# Appendix A. The quadratic kinetic energy in the scaling laws for power-law potentials

## A.1 The scaling laws and where the assumption enters

A particle of constant mass $\mu$ moves under the Hamiltonian

$$H_0=T+V,\qquad T=\frac{P^2}{2\mu},\qquad V=\lambda r^p, \tag{A1}$$

where $P$ is the momentum and $r$ the distance from the origin ($r=|z|$ in one dimension). We take $p>-2$ and $\lambda p>0$, so that the force is attractive. For $p<0$ the motion is three-dimensional and the states are required to have finite kinetic energy. Angle brackets denote expectation values in a normalised bound state, $n=0,1,2,\dots$ counts its nodes, and a superscript $(0)$ or a subscript $0$ on a bracket marks a state of $H_0$. The assumption examined here is that the kinetic energy is proportional to $P^2$.

The substitution $r=\ell x$ multiplies the dimensionless kinetic operator $-\nabla_x^2$ by $\hbar^2/2\mu\ell^2$ and the power $x^p$ by $\lambda\ell^p$. The two factors have the same magnitude $\varepsilon$ when

$$\ell=\left(\frac{\hbar^2}{2\mu|\lambda|}\right)^{1/(p+2)},\qquad \varepsilon=\left(\frac{\hbar^2}{2\mu}\right)^{p/(p+2)}|\lambda|^{2/(p+2)}. \tag{A2}$$

Then $H_0=\varepsilon\,(-\nabla_x^2+\operatorname{sgn}\lambda\;x^p)$. The operator in parentheses contains neither $\mu$ nor $|\lambda|$. Hence lengths scale as $\ell$, and $E_n^{(0)}=\varepsilon e_n$ with pure numbers $e_n$.

The Hellmann–Feynman theorem, $\partial E/\partial\xi=\langle\partial H/\partial\xi\rangle$, holds for a normalised eigenstate that depends smoothly on a parameter $\xi$. Applied to $\mu$ and combined with (A2), it gives

$$\frac{\partial E_n^{(0)}}{\partial\mu}=-\frac{\langle T\rangle_0}{\mu},\qquad \langle T\rangle_0=\frac{p}{p+2}\,E_n^{(0)}. \tag{A3}$$

For one-dimensional motion, or radial motion at zero angular momentum, the Bohr–Sommerfeld rule sets the action $\oint P\,dr$ equal to $2\pi\hbar n$ to leading order in large $n$. The turning point scales as $|E/\lambda|^{1/p}$ and the momentum as $|\mu E|^{1/2}$, and the integral converges at the origin because $p>-2$. The action is therefore proportional to $|E|^{1/2+1/p}$, and

$$|E_n^{(0)}|\propto n^{2p/(p+2)}. \tag{A4}$$

The form of the kinetic energy has entered three times. In (A2), its homogeneity in $P$ allowed a single power of $\ell$ to be taken out of it. In (A3), its proportionality to $1/\mu$ turned a mass derivative into the kinetic energy itself. In (A4), its degree fixed the power $1/2$ in the action.

## A.2 A kinetic energy with its own energy scale

From here on the motion is one-dimensional, with $V=\lambda|z|^p$, $p>0$ and $\lambda>0$. The spectrum of $H_0$ is then discrete, positive and nondegenerate. We keep $T$ as the symbol for $P^2/2\mu$ and replace the kinetic energy by the non-negative solution $K$ of

$$K(1+aK)=T. \tag{A5}$$

The nonparabolicity $a>0$ is a constant inverse energy. Solving for $K$ gives

$$K=\frac{2T}{1+\sqrt{1+4aT}}=T-aT^2+O(a^2T^3). \tag{A6}$$

Any smooth, even dispersion with a quadratic minimum at $P=0$ has this expansion through order $P^4$, for a suitable $\mu$ and a suitable $a$ of either sign. The choice (A5) fixes the higher orders in such a way that $H=K+V$ is bounded below.

Under the substitution $z=\ell x$, the ratio $K/\varepsilon$ becomes a function of $-d^2/dx^2$ and of the pure number $a\varepsilon$. No choice of $\ell$ removes this number, because $T$ and $T^2$ scale with different powers of $\ell$. The eigenvalues take the form

$$E_n=\varepsilon f_n(a\varepsilon),\qquad f_n(0)=e_n. \tag{A7}$$

At fixed $a$, both $\lambda$ and $\mu$ still act on $E_n$ through $\varepsilon$. The chain rule and the Hellmann–Feynman theorem give

$$\langle V\rangle=\lambda\frac{\partial E_n}{\partial\lambda}=\frac{2}{p+2}\,\varepsilon\frac{\partial E_n}{\partial\varepsilon},\qquad \mu\frac{\partial E_n}{\partial\mu}=-\frac{p}{p+2}\,\varepsilon\frac{\partial E_n}{\partial\varepsilon}. \tag{A8}$$

The relation $\mu\,\partial E_n/\partial\mu=-(p/2)\langle V\rangle$ thus holds for every $a$.

The relation between the mass derivative and the kinetic energy does change. Differentiating (A5) gives $dK/dT=1/(1+2aK)$, and $\mu\,\partial K/\partial\mu=-T\,dK/dT$. Therefore

$$\langle K\rangle+\mu\frac{\partial E_n}{\partial\mu}=\left\langle\frac{aK^2}{1+2aK}\right\rangle>0. \tag{A9}$$

For $a>0$, the quantity $-\mu\,\partial E_n/\partial\mu$ is smaller than the kinetic energy in every bound state.

## A.3 The first correction

We expand in $a$ at fixed $n$. By (A6) the first-order perturbation is $-aT^2$, so that

$$E_n=E_n^{(0)}-aM_n,\qquad M_n=\langle T^2\rangle_0=\left\langle\left(E_n^{(0)}-V\right)^2\right\rangle_0. \tag{A10}$$

The last form follows from $T\psi_n=(E_n^{(0)}-V)\psi_n$, where $\psi_n$ is the unperturbed eigenfunction. It shows that $M_n$ is finite, since $\psi_n$ decays at least exponentially while $V$ grows as a power. Being the squared norm of $T\psi_n$, $M_n$ is positive, and every level moves down. We define the fractional lowering

$$\delta_n=\frac{aM_n}{E_n^{(0)}}. \tag{A11}$$

Because $M_n\propto\varepsilon^2$, the correction obeys a scaling law of its own:

$$\delta_n\propto a\varepsilon\propto a\,\mu^{-p/(p+2)}\lambda^{2/(p+2)}.$$

The inequality $\langle T^2\rangle_0\ge\langle T\rangle_0^2$, together with (A3), bounds it from below by $\delta_n\ge[p/(p+2)]^2\,aE_n^{(0)}$.

The two terms of (A10) are of first and second degree in $\varepsilon$. Consequently

$$E_n=E_n^{(0)}(1-\delta_n),\qquad \varepsilon\frac{\partial E_n}{\partial\varepsilon}=E_n^{(0)}(1-2\delta_n). \tag{A12}$$

Inserting these in (A8) and keeping the first order in $\delta_n$ gives the local exponents that replace those of (A2):

$$\frac{\partial\ln E_n}{\partial\ln\lambda}=\frac{2}{p+2}(1-\delta_n),\qquad \frac{\partial\ln E_n}{\partial\ln\mu}=-\frac{p}{p+2}(1-\delta_n). \tag{A13}$$

The first of these equals $\langle V\rangle/E_n$, and $\langle K\rangle=E_n-\langle V\rangle$. The two relations (A3) therefore become

$$\frac{\langle K\rangle}{E_n}=\frac{p+2\delta_n}{p+2},\qquad \frac{\partial E_n}{\partial\mu}=-\frac{\langle K\rangle}{\mu}\left(1-\frac{p+2}{p}\,\delta_n\right). \tag{A14}$$

The second relation gives $\langle K\rangle+\mu\,\partial E_n/\partial\mu=aM_n$, which is the first-order form of (A9).

As a measure of length we take $L_n=\langle|z|^p\rangle^{1/p}=(\langle V\rangle/\lambda)^{1/p}$. By (A8) and (A12), $\langle V\rangle$ is multiplied by $1-2\delta_n$, so the state contracts:

$$L_n=L_n^{(0)}\left(1-\frac{2\delta_n}{p}\right). \tag{A15}$$

One number per level, $\delta_n$, thus fixes the first corrections to the energy, to both exponents, to the kinetic share of the energy and to the length.

## A.4 Large quantum numbers

Write $\nu=n+\tfrac12$. On a classical orbit of energy $E$ the kinetic energy is $K=E-V$, and (A5) gives $P^2=2\mu K(1+aK)$. With $|z|=(E/\lambda)^{1/p}u$ and $w=1-u^p$, the Bohr–Sommerfeld rule for $n\gg1$ reads

$$2\pi\hbar\nu=4\sqrt{2\mu E}\left(\frac{E}{\lambda}\right)^{1/p}\int_0^1\sqrt{w\,(1+aEw)}\;du. \tag{A16}$$

For $aE\ll1$ the integral is $J_{1/2}+\tfrac12aE\,J_{3/2}$ to first order. The integrals $J_s$ reduce to Euler's beta function $B$:

$$J_s=\int_0^1w^s\,du=\frac1p\,B\!\left(\frac1p,\,s+1\right),\qquad \frac{J_{3/2}}{J_{1/2}}=\frac{3p}{3p+2}.$$

At fixed $\nu$, the relative increase of the integral must be cancelled by a relative decrease of the prefactor $E^{(p+2)/2p}$. This requires $\frac{p+2}{2p}\,\delta_n=\tfrac12aE_n^{(0)}J_{3/2}/J_{1/2}$, or

$$\delta_n\simeq\frac{3p^2}{(p+2)(3p+2)}\;aE_n^{(0)}. \tag{A17}$$

In this limit $\delta_n$ is proportional to $E_n^{(0)}$, and the local exponent that replaces the one in (A4) is

$$\frac{d\ln E_n}{d\ln\nu}=\frac{2p}{p+2}\,(1-\delta_n). \tag{A18}$$

The correction grows with $n$, so the law (A4) rests on two conditions together: $n\gg1$ and $aE_n\ll1$. In the opposite limit $aE\gg1$, the integral in (A16) tends to $\sqrt{aE}\,J_1$. The action is then proportional to $E^{1+1/p}$, and the dispersion (A5) gives $E_n\propto n^{p/(p+1)}$. The limits $a\to0$ and $n\to\infty$ therefore lead to different exponents according to the order in which they are taken.

The product $aE$ runs from one limit to the other in the figure, which shows the local exponent $d\ln E/d\ln\nu$ obtained from the full integral (A16) for $p=1$, $2$ and $4$. Each curve falls from the value $2p/(p+2)$ of (A4) towards $p/(p+1)$, passing the midpoint where $aE$ is of order one. The horizontal lines mark the two limits for the parabolic well, $1$ and $2/3$.

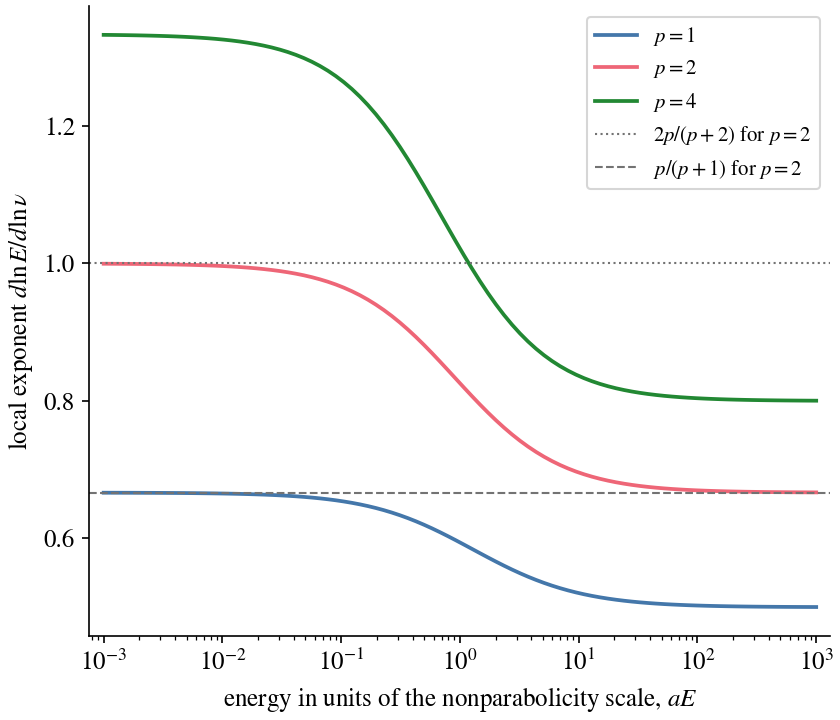

## A.5 The parabolic well

For $p=2$ put $\lambda=\tfrac12\mu\omega^2$. Equation (A2) gives $\ell=\sqrt{\hbar/\mu\omega}$ and $\varepsilon=\hbar\omega/2$, and the unperturbed levels are $E_n^{(0)}=\hbar\omega\nu$. In terms of ladder operators with $[b,b^\dagger]=1$, the operator $T$ is $-\tfrac14\hbar\omega\,(b^\dagger-b)^2$, so that

$$T|n\rangle=\frac{\hbar\omega}{4}\Big[(2n+1)|n\rangle-\sqrt{(n+1)(n+2)}\,|n+2\rangle-\sqrt{n(n-1)}\,|n-2\rangle\Big].$$

The squared norm of this vector is $M_n=(\hbar\omega)^2(6n^2+6n+3)/16$. With the dimensionless coupling $g=a\hbar\omega$,

$$aM_n=\frac38\,g\,\hbar\omega\left(\nu^2+\frac14\right),\qquad \delta_n=\frac38\,g\left(\nu+\frac{1}{4\nu}\right). \tag{A19}$$

For large $\nu$ this becomes $\delta_n=\tfrac38aE_n^{(0)}$, in agreement with (A17) at $p=2$. For the ground state it gives $\delta_0=\tfrac38g=\tfrac34aE_0^{(0)}$, twice the large-$n$ expression.

Equations (A12) and (A14) give $\langle K\rangle=\tfrac12E_n^{(0)}(1-\delta_n)(1+\delta_n)$, which has no first-order term. In the parabolic well the whole first-order shift therefore appears in the potential energy. By (A15), the root-mean-square width falls by the same fraction $\delta_n$ as the energy.

The levels are no longer equally spaced. To first order in $g$ at fixed $n$,

$$E_{n+1}-E_n=\hbar\omega\left[1-\frac34\,g\,(n+1)\right]. \tag{A20}$$

Define an apparent mass $\mu_{\rm app}$ by equating the lowest spacing to the uncorrected expression $\hbar\sqrt{2\lambda/\mu_{\rm app}}$. To first order, (A20) then gives

$$\mu_{\rm app}=\mu\left(1+\frac32\,g\right). \tag{A21}$$

## A.6 Size of the correction in a model AlGaAs well

We model a parabolic AlGaAs well as a single electron moving along the growth direction $z$, with zero momentum in the plane of the layers. The potential is $V=V_0(z/z_0)^2$ for all $z$, and $\mu$ and $a$ are independent of position. The assumed parameters are a mass $\mu$ of 0.07 free-electron masses, a nonparabolicity $a$ of 0.6 eV$^{-1}$, and a rise $V_0$ of 200 meV over a distance $z_0$ of 25 nm. All numbers below are results of this model.

These parameters give a coefficient $\lambda=V_0/z_0^2$ of 0.320 meV/nm², a length $\ell$ of 6.42 nm and a quantum $\hbar\omega$ of 26.4 meV. The coupling $g$ is 0.0158.

To find what the first order leaves out, we also solve the problem with the full dispersion (A6). In the momentum representation, with $q=P/\sqrt{\mu\hbar\omega}$, the parabolic potential becomes a second derivative:

$$\frac{H}{\hbar\omega}=-\frac12\frac{d^2}{dq^2}+\frac{q^2}{1+\sqrt{1+2gq^2}}. \tag{A22}$$

We diagonalise (A22) in a basis of sinc functions on a grid of 41 points, centred on $q=0$, with a spacing $\Delta$ of 0.4. In this basis $-d^2/dq^2$ has diagonal elements $\pi^2/(3\Delta^2)$ and off-diagonal elements $2(-1)^{j-k}/[\Delta^2(j-k)^2]$. The second term of (A22) is taken as diagonal, with its values at the grid points. At $g=0$ the grid reproduces the six lowest levels to one part in a million.

The table compares the first-order lowering (A19) with the numerical one. The remainder is their difference, expressed as a percentage of the first-order lowering.

| $n$ | $E_n^{(0)}$ (meV) | $\delta_n$ (%) | First-order lowering $aM_n$ (meV) | Numerical lowering (meV) | Remainder (%) |
|---|---|---|---|---|---|
| 0 | 13.2 | 0.594 | 0.0784 | 0.0765 | 2.5 |
| 1 | 39.6 | 0.990 | 0.392 | 0.379 | 3.2 |
| 2 | 66.0 | 1.54 | 1.02 | 0.976 | 4.2 |
| 3 | 92.4 | 2.12 | 1.96 | 1.85 | 5.4 |
| 4 | 119 | 2.71 | 3.21 | 3.00 | 6.6 |
| 5 | 145 | 3.29 | 4.78 | 4.41 | 7.8 |

For each of these six levels the first order overestimates the lowering, and the remainder is less than a tenth of the first-order term.

By (A14), the kinetic share $\langle K\rangle/E_n$ rises from $1/2$ to 0.503 in the ground state and to 0.516 at $n=5$. By (A13), the magnitude of the exponents of $\lambda$ and $\mu$ falls from $1/2$ to 0.497 and 0.484 in the same two states. The quantity $-\mu\,\partial E_n/\partial\mu$ falls short of the kinetic energy by the fraction $2\delta_n$, which is 1.2% and 6.6% respectively.

To first order, by (A20), the lowest spacing is 26.1 meV, and the next spacing is smaller by 0.31 meV. The apparent mass (A21) exceeds $\mu$ by 2.4%.

Since $g=(a\hbar/z_0)\sqrt{2V_0/\mu}$, doubling $z_0$ at fixed $V_0$ halves $\delta_n$ for a given $n$. At a given energy and large $n$, however, $\delta_n=\tfrac38aE_n^{(0)}$ does not contain the curvature of the well. A highly excited level with $E_n^{(0)}=V_0$ is lowered, to first order, by 4.5% of its energy, whatever the width of the model well.